# Which permittivity formula holds for vertical oxide pillars, and why does every other geometry stay within the same limits?

**Question**

A film of thickness $d$ fills the gap between two flat, parallel, horizontal plates. A volume fraction $p$ of it is air, and the rest is a solid skeleton of relative permittivity $k_m$. I can write down two formulas for the effective permittivity:

$$
k_\parallel=p+(1-p)k_m,\qquad k_\perp=\frac{1}{p+(1-p)/k_m}.
$$

The first comes from adding capacitors in parallel, the second from adding them in series. My film consists of vertical SiO₂ pillars separated by air, and the field is applied vertically. Which formula applies? And is there a proof that every other arrangement of the same amounts of solid and air lies between the two, even when the field inside is too complicated to calculate?

---

**Answer**

Full-height vertical pillars in a vertical field have $k_{\rm eff}=k_\parallel$, whatever the shape of their cross-section. For every arrangement with the same $p$ and $k_m$,

$$
\boxed{\;\frac{1}{p+(1-p)/k_m}\;\le\;k_{\rm eff}\;\le\;p+(1-p)k_m\;}
$$

These are the Wiener bounds. The proof compares the true field with two uniform trial fields and uses the fact that an average of squares cannot be negative.

## Premises and conventions

SI units are used, and $k$ denotes relative permittivity.

- The film occupies a straight vertical cylinder with a connected cross-section $S$ of area $A$, from $z=0$ to $z=d$.
- The material is linear, isotropic and local: $\mathbf D=\varepsilon_0k(\mathbf r)\mathbf E$. Here $k=1$ in air and $k=k_m>0$ in the skeleton. The interfaces are piecewise smooth.
- The fields are static, and there is no free charge inside the film or on its internal interfaces. Hence $\mathbf E=-\nabla\varphi$ with continuous $\varphi$, and $\nabla\cdot\mathbf D=0$ with continuous normal component of $\mathbf D$.
- The plates are equipotentials: $\varphi=V$ at $z=0$ and $\varphi=0$ at $z=d$, with $V>0$.
- No flux leaves through the side walls: $\mathbf D\cdot\mathbf n=0$ there.

Angle brackets denote the average over the film volume $Ad$. The applied field is $E_0=V/d$, and it points along $+\hat{\mathbf z}$. If $Q$ is the free charge on the plate at $z=0$, the effective permittivity is defined by the capacitance:

$$
\frac{Q}{V}=\frac{\varepsilon_0k_{\rm eff}A}{d}. \tag{1}
$$

This is the permittivity for a field along $z$.

## Step 1: Two averages

Along any vertical line, the integral of $E_z$ from plate to plate is $V$. Averaging over all such lines gives

$$
\langle E_z\rangle=\frac Vd=E_0. \tag{2}
$$

Next, apply Gauss's law to the part of the film between the lower plate and a height $z$. There is no free charge inside and no flux through the side walls, so the flux $\int_S D_z\,dA$ is the same at every height. At the lower plate it equals $Q$. Therefore

$$
\langle D_z\rangle=\frac QA=\varepsilon_0k_{\rm eff}E_0, \tag{3}
$$

where the last equality is definition (1).

## Step 2: A product rule for fields

Let $\mathbf D'$ be any piecewise smooth field that is divergence-free, has a continuous normal component at interfaces and has no flux through the side walls. Let $\varphi'$ be any continuous, piecewise smooth potential equal to a constant $V'$ at $z=0$ and to zero at $z=d$. Put $\mathbf E'=-\nabla\varphi'$. The two fields need not be related by any material law.

Because $\nabla\cdot\mathbf D'=0$, we have $\mathbf D'\cdot\nabla\varphi'=\nabla\cdot(\varphi'\mathbf D')$. The divergence theorem then gives

$$
\int\mathbf D'\cdot\mathbf E'\,d^3r
=-\oint\varphi'\,\mathbf D'\cdot\mathbf n\,dA .
$$

Contributions from the two sides of each internal interface cancel. The side walls contribute nothing because $\mathbf D'\cdot\mathbf n=0$, and the upper plate contributes nothing because $\varphi'=0$. At the lower plate the outward normal is $-\hat{\mathbf z}$, so the right-hand side becomes $+V'\int_S D'_z\,dA$. The flux of $\mathbf D'$ is the same at every height, by the argument of Step 1. Dividing by $Ad$,

$$
\langle\mathbf D'\cdot\mathbf E'\rangle=\langle D'_z\rangle\,\frac{V'}{d}. \tag{4}
$$

Two consequences follow.

**Energy.** Insert the true fields and use (3):

$$
\langle\mathbf D\cdot\mathbf E\rangle=\varepsilon_0k_{\rm eff}E_0^2. \tag{5}
$$

The left side is $\varepsilon_0\langle k|\mathbf E|^2\rangle$. It is positive, because $k>0$ and, by (2), $\mathbf E$ does not vanish everywhere. Hence $k_{\rm eff}>0$.

**Uniqueness.** Suppose two fields both satisfied all the premises. Their difference $\delta\mathbf E$ would belong to a potential that vanishes on both plates, so $V'=0$. Equation (4) would give $\langle k|\delta\mathbf E|^2\rangle=0$, and thus $\delta\mathbf E=0$. A field that satisfies the premises is therefore the true field, even if it was found by guessing.

## Step 3: The upper bound

Compare the true field $\mathbf E$ with the uniform field $E_0\hat{\mathbf z}$. Since $k>0$,

$$
0\le\varepsilon_0\langle k\,|\mathbf E-E_0\hat{\mathbf z}|^2\rangle .
$$

Expand the square and use $\varepsilon_0k\mathbf E=\mathbf D$:

$$
\varepsilon_0\langle k\,|\mathbf E-E_0\hat{\mathbf z}|^2\rangle
=\langle\mathbf D\cdot\mathbf E\rangle-2E_0\langle D_z\rangle+\varepsilon_0E_0^2\langle k\rangle .
$$

By (5) the first term is $\varepsilon_0k_{\rm eff}E_0^2$. By (3) the second is $-2\varepsilon_0k_{\rm eff}E_0^2$. Their sum is $-\varepsilon_0k_{\rm eff}E_0^2$, so

$$
\langle k\rangle-k_{\rm eff}=\frac{\langle k\,|\mathbf E-E_0\hat{\mathbf z}|^2\rangle}{E_0^2}\ge0. \tag{6}
$$

The average of $k$ needs no knowledge of the geometry beyond the porosity: $\langle k\rangle=p\cdot1+(1-p)k_m=k_\parallel$. This proves $k_{\rm eff}\le k_\parallel$.

## Step 4: The lower bound

Now compare displacements. Let $D_0=\langle D_z\rangle=\varepsilon_0k_{\rm eff}E_0$, and compare $\mathbf D$ with the uniform displacement $D_0\hat{\mathbf z}$, this time with weight $1/(\varepsilon_0k)$:

$$
0\le\left\langle\frac{|\mathbf D-D_0\hat{\mathbf z}|^2}{\varepsilon_0k}\right\rangle
=\langle\mathbf D\cdot\mathbf E\rangle-2D_0\langle E_z\rangle+\frac{D_0^2}{\varepsilon_0}\left\langle\frac1k\right\rangle .
$$

Here $\mathbf D/(\varepsilon_0k)=\mathbf E$ was used in the first two terms. Insert (5), (2) and the value of $D_0$:

$$
0\le\varepsilon_0E_0^2\left(k_{\rm eff}-2k_{\rm eff}+k_{\rm eff}^2\left\langle\frac1k\right\rangle\right)
=\varepsilon_0E_0^2\,k_{\rm eff}\left(k_{\rm eff}\left\langle\frac1k\right\rangle-1\right). \tag{7}
$$

Since $k_{\rm eff}>0$, the last bracket cannot be negative. Therefore

$$
k_{\rm eff}\ge\frac1{\langle1/k\rangle}=\frac1{p+(1-p)/k_m}=k_\perp .
$$

Both bounds are now proved, and the internal field never had to be calculated.

## Step 5: Which geometries reach the bounds?

**Upper bound.** By (6), equality requires $\mathbf E=E_0\hat{\mathbf z}$ throughout the film. Then $\mathbf D=\varepsilon_0kE_0\hat{\mathbf z}$. Flux conservation in a thin vertical tube makes $k$ the same at every height in that tube, so $k$ depends on $x$ and $y$ alone.

Conversely, suppose $k=k(x,y)$. The field $E_0\hat{\mathbf z}$ has the right potential difference. Its displacement $\varepsilon_0k(x,y)E_0\hat{\mathbf z}$ is divergence-free, and it runs parallel to the vertical interfaces and side walls, so its normal component is zero there. All premises are satisfied, and by uniqueness this is the true field.

Vertical layers, parallel to the field, are one such geometry. Full-height vertical pillars are another, and so are full-height vertical holes. Round, square or irregular cross-sections give the same $k_\parallel$ at the same $p$.

**Lower bound.** By (7), equality requires $\mathbf D=D_0\hat{\mathbf z}$ throughout the film. Then $\mathbf E$ is vertical, so $\varphi$ is constant over each horizontal cross-section and $E_z$ depends on $z$ alone. Hence $k=D_0/(\varepsilon_0E_z)$ also depends on $z$ alone: the film is a stack of horizontal layers, normal to the field.

Conversely, for $k=k(z)$ the vertical field $E_z=D_0/[\varepsilon_0k(z)]$ is curl-free and has a uniform displacement. Choosing $D_0$ to give the voltage $V$ satisfies all the premises, so this is the true field.

Each bound is thus reached at every porosity. No tighter bounds can be given for all geometries if $p$ and $k_m$ are the only data.

## Step 6: How much can geometry matter?

Subtracting the bounds over a common denominator gives

$$
\Delta=k_\parallel-k_\perp
=\frac{[p+(1-p)k_m][pk_m+1-p]-k_m}{pk_m+1-p}
=\frac{p(1-p)(k_m-1)^2}{1+p(k_m-1)} . \tag{8}
$$

For fixed $k_m>1$, differentiate with respect to $p$:

$$
\frac{d\Delta}{dp}=(k_m-1)^2\,\frac{1-2p-(k_m-1)p^2}{[1+p(k_m-1)]^2}.
$$

The numerator of the fraction falls steadily from $1$ at $p=0$ to $-k_m$ at $p=1$. It therefore has one zero in between, and this zero is the maximum of $\Delta$:

$$
p^*=\frac1{\sqrt{k_m}+1},\qquad \Delta_{\max}=\left(\sqrt{k_m}-1\right)^2 .
$$

At given $k_m$, no rearrangement at fixed porosity can change $k_{\rm eff}$ by more than $\Delta_{\max}$.

## A check between the bounds

Steps 1–4 used $k>0$, but they used the two-valued form of $k$ only to evaluate $\langle k\rangle$ and $\langle1/k\rangle$. They therefore also cover a smoothly graded model film, for which an intermediate case can be solved completely. Take a film of width $w$, uniform along $y$, with

$$
k(x,z)=\left(1+\frac xw\right)\left(1+\frac zd\right),\qquad 0<x<w,\quad 0<z<d .
$$

Try a vertical field

$$
E_z=\frac{E_0}{\ln2}\,\frac1{1+z/d}.
$$

It depends on $z$ alone, so it is curl-free, and its integral from $0$ to $d$ is $E_0d=V$. Its displacement $D_z=\varepsilon_0E_0(1+x/w)/\ln2$ does not depend on $z$, so it is divergence-free. No flux crosses the side walls. This is therefore the true field, and (3) gives

$$
k_{\rm eff}=\frac{\langle D_z\rangle}{\varepsilon_0E_0}=\frac{3}{2\ln2}.
$$

The two averages are $\langle k\rangle=(3/2)^2=9/4$ and $\langle1/k\rangle=(\ln2)^2$. The lower bound is then 2.081, the actual value is 2.164, and the upper bound is 2.250. The order is as proved, and neither bound is reached, because $k$ varies both along and across the field.

## Numerical illustration: vertical SiO₂ pillars in air

Consider a model array of square SiO₂ pillars that run from the lower plate to the upper one. The pillar side is $s=$ 30 nm, and the pillars repeat with period $a=$ 50 nm in both horizontal directions. The plate spacing is 100 nm, and the voltage is 1 V. The relative permittivity of the pillars is an assumed parameter, $k_m=$ 4; that of the air is set to 1, as in the premises. The side walls of the film lie in the air midway between pillars, so the film contains whole cells.

**Porosity.** The pillars fill a fraction $s^2/a^2$ of each horizontal section, and this section is the same at every height. Thus

$$
p=1-\frac{s^2}{a^2},
$$

which equals 0.640.

**Effective permittivity.** Here $k$ depends on $x$ and $y$ alone, so the upper bound is reached:

$$
k_{\rm eff}=p+(1-p)k_m .
$$

The model gives $k_{\rm eff}=$ 2.08.

**The other extreme.** The same volumes of oxide and air, rearranged as horizontal layers, would give $k_\perp=$ 1.37. At equal voltage, the pillar film holds 1.52 times as much plate charge as the layered film.

The effective permittivity $k_{\rm eff}$ at the two bounds is plotted against the porosity $p$, with $k_m=$ 4 held fixed; every other arrangement lies on or between the two curves. The curves meet at $p=0$ and $p=1$, where only one material is left, and are furthest apart at $p^*=$ 0.333, below the porosity of the pillar film marked by the vertical line.

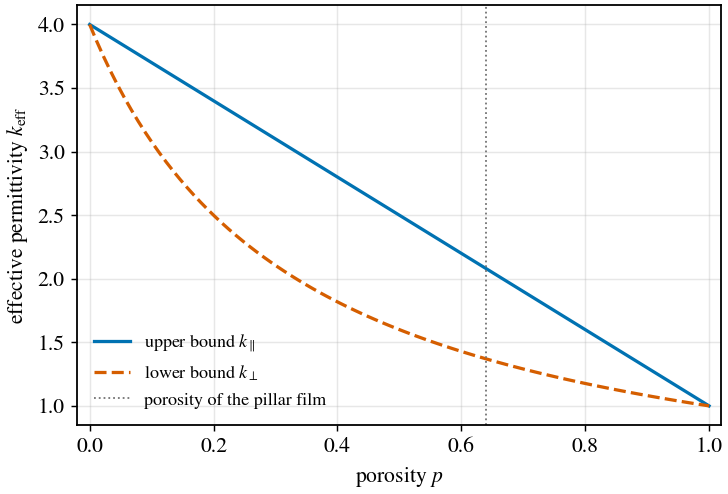

**Where the charge sits.** The field $E_0=V/d$ is the same in oxide and air. In one cell, the lower plate carries the charges

$$
Q_{\rm pillar}=\varepsilon_0k_mE_0s^2,\qquad Q_{\rm air}=\varepsilon_0E_0(a^2-s^2).
$$

In units of the elementary charge, these averages are 1.99 under the pillar and 0.884 under the air. Their sum, 2.87, equals $\varepsilon_0k_{\rm eff}E_0a^2$ in the same units, as definition (1) requires.